\section*{High-frequency elastic moduli of a fluid with pair forces}

\subsection*{Statement}

Let a homogeneous, isotropic classical fluid have number density $n$, temperature $T$, pair potential $u(r)$ and radial distribution function $g(r)$. Primes denote derivatives with respect to $r$. Under the premises listed below, its high-frequency shear modulus is
\begin{equation}
G_\infty=nk_BT+\frac{2\pi}{15}n^2\int_0^\infty g(r)\,\frac{d}{dr}\!\left[r^4u'(r)\right]dr ,
\label{eq:G}
\end{equation}
and its high-frequency bulk modulus is
\begin{equation}
K_\infty=\frac53\,nk_BT+\frac{2\pi}{9}n^2\int_0^\infty g(r)\left[r^4u''(r)-2r^3u'(r)\right]dr .
\label{eq:K}
\end{equation}
With the pressure $P$, the two moduli obey the generalised Cauchy relation
\begin{equation}
K_\infty=\frac53\,G_\infty+2\,(P-nk_BT).
\label{eq:Cauchy}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item $N$ identical particles of mass $m$ move by Newton's equations in a periodic volume $V$. Averages $\langle\cdots\rangle$ are canonical. The thermodynamic limit at fixed $n=N/V$ is taken before the wavenumber $k$ tends to zero.
\item The potential energy is $U=\sum_{i<j}u(r_{ij})$. The function $u$ is twice continuously differentiable for $r>0$ and does not depend on $n$. The equilibrium averages used below exist, and the integrals of $g\,r^3|u'|$ and $g\,r^4|u''|$ over $r$ are finite.
\item The radial distribution function is normalised by
\begin{equation}
\Big\langle\sum_{i\neq j}f(\mathbf r_i-\mathbf r_j)\Big\rangle=Nn\int g(r)f(\mathbf r)\,d^3r .
\label{eq:g}
\end{equation}
\end{enumerate}

The wavevector points along $z$. For $a=x$ (transverse) or $a=z$ (longitudinal), define the current and its correlation function by
\begin{equation}
j_a(t)=\sum_i v_{ia}e^{-ikz_i},\qquad
C_a(k,t)=\frac1N\langle j_a(t)\,j_a^*(0)\rangle .
\label{eq:C}
\end{equation}
A viscoelastic kernel $M_a(k,t)$ is defined by
\begin{equation}
\frac{\partial C_a(k,t)}{\partial t}=-\frac{k^2}{mn}\int_0^tM_a(k,t-s)\,C_a(k,s)\,ds .
\label{eq:memory}
\end{equation}
This is the momentum balance of a medium in which the stress, counted positive in tension, is the time convolution of $M_a$ with the velocity gradient $\partial v_a/\partial z$. A sudden small strain $\gamma$ has the velocity gradient $\gamma\,\delta(t)$ and produces the stress $M_a(k,t)\gamma$. The instantaneous stiffness is therefore $M_a(k,0^+)$. The moduli are defined by
\begin{equation}
G_\infty=\lim_{k\to0}M_x(k,0^+),\qquad
K_\infty+\frac43G_\infty=\lim_{k\to0}M_z(k,0^+).
\label{eq:def}
\end{equation}
The second definition uses the isotropic elastic law, in which a uniaxial strain meets the stiffness $K+\frac43G$.

\subsection*{Proof}

\paragraph{Step 1: the moduli from the initial curvature.}
Differentiating (\ref{eq:memory}) once more in time and setting $t=0^+$ removes the remaining integral, because its range has zero length. Hence
\begin{equation}
M_a(k,0^+)=-\frac{mn}{k^2}\,\frac{\ddot C_a(k,0)}{C_a(k,0)} .
\label{eq:curv}
\end{equation}
Velocities of different particles are independent in the canonical ensemble, and each component has mean zero and variance $k_BT/m$. In the double sum for $C_a(k,0)$ the terms with $i=j$ survive, so
\begin{equation}
C_a(k,0)=\frac{k_BT}{m}.
\label{eq:C0}
\end{equation}

\paragraph{Step 2: the second time derivative.}
Let $F_{ia}$ be the force on particle $i$. Newton's equation gives
\begin{equation}
\dot j_a=\sum_i\left(\frac{F_{ia}}m-ikv_{iz}v_{ia}\right)e^{-ikz_i},
\end{equation}
and a second differentiation gives
\begin{equation}
\ddot j_a=\sum_i\left[\frac{\dot F_{ia}}m-\frac{ik}{m}\left(F_{iz}v_{ia}+2v_{iz}F_{ia}\right)-k^2v_{iz}^2v_{ia}\right]e^{-ikz_i}.
\label{eq:jdd}
\end{equation}
Multiply by $j_a^*=\sum_jv_{ja}e^{ikz_j}$ and average over the velocities.

The last term of (\ref{eq:jdd}) is odd in the velocity of particle $i$, so it needs $j=i$. The phases then cancel. The Gaussian moments are $\langle v_z^2v_x^2\rangle=(k_BT/m)^2$ and $\langle v_z^4\rangle=3(k_BT/m)^2$. With $\eta_x=1$ and $\eta_z=3$, this term contributes $-Nk^2\eta_a(k_BT/m)^2$.

The middle terms also need $j=i$. Their phases cancel, and they are proportional to the mean force on one particle. Newton's third law makes the total internal force zero, and the particles are identical, so each mean force vanishes.

For the first term, the chain rule gives
\begin{equation}
\dot F_{ia}=-\sum_{l,b}v_{lb}\frac{\partial^2U}{\partial r_{lb}\,\partial r_{ia}} ,
\end{equation}
where $b$ runs over $x,y,z$. Multiplication by $v_{ja}$ and the velocity average select $l=j$ and $b=a$. Collecting the terms and dividing by $C_a(k,0)$ yields
\begin{equation}
-\frac{\ddot C_a(k,0)}{C_a(k,0)}=\eta_a\frac{k_BT}{m}k^2+\frac1{Nm}\sum_{i,j}\left\langle\frac{\partial^2U}{\partial r_{ia}\,\partial r_{ja}}e^{-ik(z_i-z_j)}\right\rangle .
\label{eq:sumrule}
\end{equation}

\paragraph{Step 3: pair forces.}
Write $u_{aa}=\partial^2u/\partial r_a^2$. For $U=\sum_{i<j}u(r_{ij})$, the diagonal second derivative of particle $i$ is $\sum_{l\neq i}u_{aa}(\mathbf r_i-\mathbf r_l)$. The mixed derivative for $i\neq j$ is $-u_{aa}(\mathbf r_i-\mathbf r_j)$. The double sum in (\ref{eq:sumrule}) therefore contains each ordered pair with the factor $1-e^{-ik(z_i-z_j)}$. Apply (\ref{eq:g}). The sine part is odd in $z$ and integrates to zero, which leaves
\begin{equation}
M_a(k,0^+)=\eta_ank_BT+n^2\int g(r)\,u_{aa}(\mathbf r)\,\frac{1-\cos kz}{k^2}\,d^3r .
\label{eq:Mk}
\end{equation}

\paragraph{Step 4: long wavelengths.}
For a central potential,
\begin{equation}
u_{aa}=\frac{u'}r+\left(u''-\frac{u'}r\right)\frac{r_a^2}{r^2},
\label{eq:hess}
\end{equation}
so $|u_{aa}|\leq|u''|+|u'|/r$. Moreover, $0\leq(1-\cos kz)/k^2\leq z^2/2$. The integrand of (\ref{eq:Mk}) is thus bounded by a function that is integrable by the premises on $u$ and $g$. Dominated convergence permits the limit inside the integral:
\begin{equation}
\lim_{k\to0}M_a(k,0^+)=\eta_ank_BT+\frac{n^2}2\int g(r)\,z^2u_{aa}(\mathbf r)\,d^3r .
\label{eq:M0}
\end{equation}

\paragraph{Step 5: angular averages.}
Over the directions of $\mathbf r$, the means of $z^2/r^2$, $z^4/r^4$ and $x^2z^2/r^4$ are $1/3$, $1/5$ and $1/15$. Inserting them in (\ref{eq:hess}) gives
\begin{equation}
\overline{z^2u_{xx}}=\frac{r^2u''+4ru'}{15},\qquad
\overline{z^2u_{zz}}=\frac{3r^2u''+2ru'}{15}.
\label{eq:angles}
\end{equation}
The angular integral supplies the surface area of the sphere of radius $r$ as a factor. Introduce the abbreviations
\begin{equation}
I_1=2\pi n^2\int_0^\infty g\,r^3u'\,dr,\qquad
I_2=2\pi n^2\int_0^\infty g\,r^4u''\,dr .
\label{eq:AB}
\end{equation}
Equations (\ref{eq:def}) and (\ref{eq:M0}) then become
\begin{equation}
G_\infty=nk_BT+\frac{4I_1+I_2}{15},\qquad
K_\infty+\frac43G_\infty=3nk_BT+\frac{2I_1+3I_2}{15}.
\label{eq:GM}
\end{equation}
Since $(r^4u')'=r^4u''+4r^3u'$, the first equation is (\ref{eq:G}). Subtracting $\frac43G_\infty$ from the second gives
\begin{equation}
K_\infty=\frac53nk_BT+\frac{3(2I_1+3I_2)-4(4I_1+I_2)}{45}
=\frac53nk_BT+\frac{I_2-2I_1}{9},
\end{equation}
which is (\ref{eq:K}).

\paragraph{Step 6: the Cauchy relation.}
For a pair potential independent of density, the virial theorem gives
\begin{equation}
P=nk_BT-\frac{2\pi}{3}n^2\int_0^\infty g(r)\,r^3u'(r)\,dr=nk_BT-\frac{I_1}{3} .
\label{eq:P}
\end{equation}
Therefore
\begin{equation}
K_\infty-\frac53G_\infty=\frac{I_2-2I_1}{9}-\frac{4I_1+I_2}{9}=-\frac{2I_1}{3}=2(P-nk_BT),
\end{equation}
which proves (\ref{eq:Cauchy}). The integral $I_2$ has cancelled, so the difference is fixed by the pressure in excess of the ideal-gas value.

\subsection*{Form for a Yukawa fluid}

Charged spheres of diameter $d$ in an electrolyte are modelled by
\begin{equation}
u(r)=\Gamma k_BT\,\frac dr\,e^{-\kappa(r-d)},\qquad \Gamma>0,
\label{eq:Y}
\end{equation}
with a fixed inverse screening length $\kappa$. Differentiation gives
\begin{equation}
u'=-u\left(\kappa+\frac1r\right),\qquad
u''=u\left(\kappa^2+\frac{2\kappa}r+\frac2{r^2}\right).
\end{equation}
Insertion in (\ref{eq:G}), (\ref{eq:K}) and (\ref{eq:P}) yields
\begin{align}
G_\infty&=nk_BT+\frac{2\pi}{15}n^2\int_0^\infty g\,u\,r^2\left[(\kappa r)^2-2\kappa r-2\right]dr,
\label{eq:GY}\\
K_\infty&=\frac53nk_BT+\frac{2\pi}{9}n^2\int_0^\infty g\,u\,r^2(\kappa r+2)^2dr,
\label{eq:KY}\\
P&=nk_BT+\frac{2\pi}{3}n^2\int_0^\infty g\,u\,r^2(1+\kappa r)\,dr .
\label{eq:PY}
\end{align}
The integrand in (\ref{eq:PY}) is nonnegative, so $P\geq nk_BT$. By (\ref{eq:Cauchy}), this fluid has $K_\infty\geq\frac53G_\infty$.

\subsection*{Numerical illustration: charged silica spheres}

Consider a model polishing slurry of charged silica spheres at 298~K. The assumed parameters are a diameter $d$ of 100~nm, a screening length $1/\kappa$ of 25~nm, a contact energy $\Gamma$ of 20 in units of $k_BT$, and a volume fraction $\phi$ of 0.01. The solvent and the small ions enter through $u$ alone; drag and hydrodynamic forces are omitted from the model. The number density is
\begin{equation}
n=\frac{6\phi}{\pi d^3},
\end{equation}
which gives 19.1 particles per cubic micrometre.

The potential (\ref{eq:Y}) is used for all $r>0$. It is nonnegative, and $e^{-u/k_BT}-1$ is integrable over space. The density expansion of the pair distribution therefore begins with
\begin{equation}
g(r)=e^{-u(r)/k_BT}+O(n).
\label{eq:low}
\end{equation}
Inserting the leading term in (\ref{eq:GY})--(\ref{eq:PY}) gives the moduli and the pressure through order $n^2$. The values below are these truncated sums. Pairs with $r<d$ supply less than 0.01 per cent of each of the three integrals.

\begin{center}
\begin{tabular}{lc}
Quantity & Value in Pa\\
\hline
$nk_BT$ & 0.0786\\
$P$ & 0.0970\\
$G_\infty$ & 0.0961\\
$K_\infty$ & 0.197
\end{tabular}
\end{center}

Two integrations by parts check the values by other integrals. Because $e^{-u/k_BT}$ vanishes faster than any power of $r$ at the origin and $u$ decays exponentially at large $r$, the boundary terms vanish. Through order $n^2$,
\begin{align}
G_\infty&=nk_BT+\frac{2\pi n^2}{15\,k_BT}\int_0^\infty e^{-u/k_BT}\,r^4(u')^2\,dr,
\label{eq:Gcheck}\\
P&=nk_BT+2\pi n^2k_BT\int_0^\infty\left(1-e^{-u/k_BT}\right)r^2\,dr .
\label{eq:Pcheck}
\end{align}
Both integrals reproduce the table. Equation (\ref{eq:Gcheck}) also shows that the pair forces raise $G_\infty$ above $nk_BT$ at this order. In the model slurry they supply 18.3 per cent of $G_\infty$.

For the Cauchy relation, $\frac53G_\infty$ is 0.160~Pa and twice the excess pressure $P-nk_BT$ is 0.0368~Pa. Their sum is 0.197~Pa, equal to the value of $K_\infty$ obtained from its own integral (\ref{eq:KY}).

The plot below shows the three terms of the Cauchy relation, truncated at order $n^2$, against the volume fraction $\phi$, with $T=298$~K, $d=100$~nm, $1/\kappa=25$~nm and $\Gamma=20$ held fixed. The curves of $K_\infty$ and $\frac53G_\infty$ nearly coincide at the lowest densities and separate as $\phi$ grows. Their vertical distance is the third curve, twice the excess pressure, which at this order is proportional to $\phi^2$.

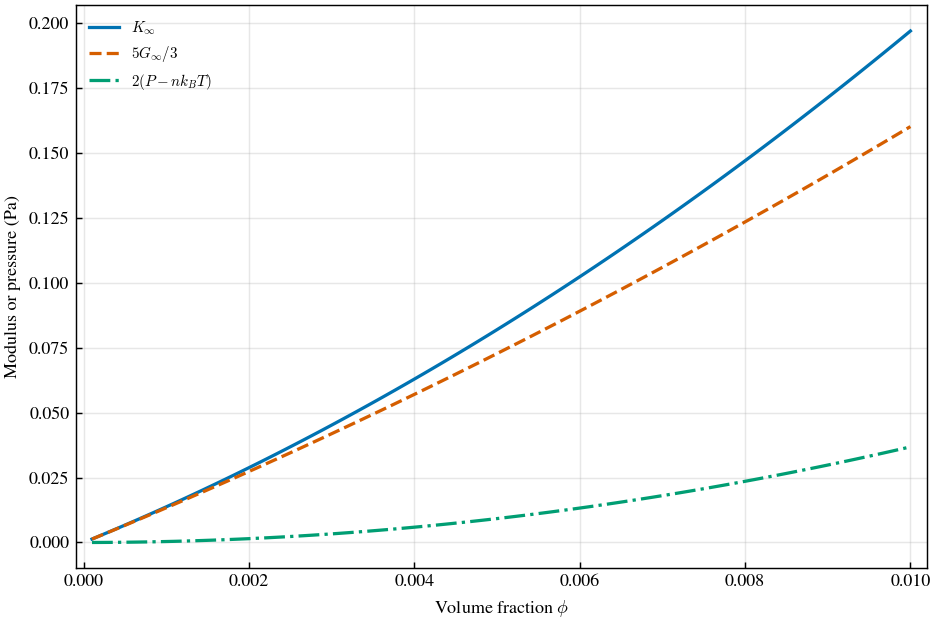

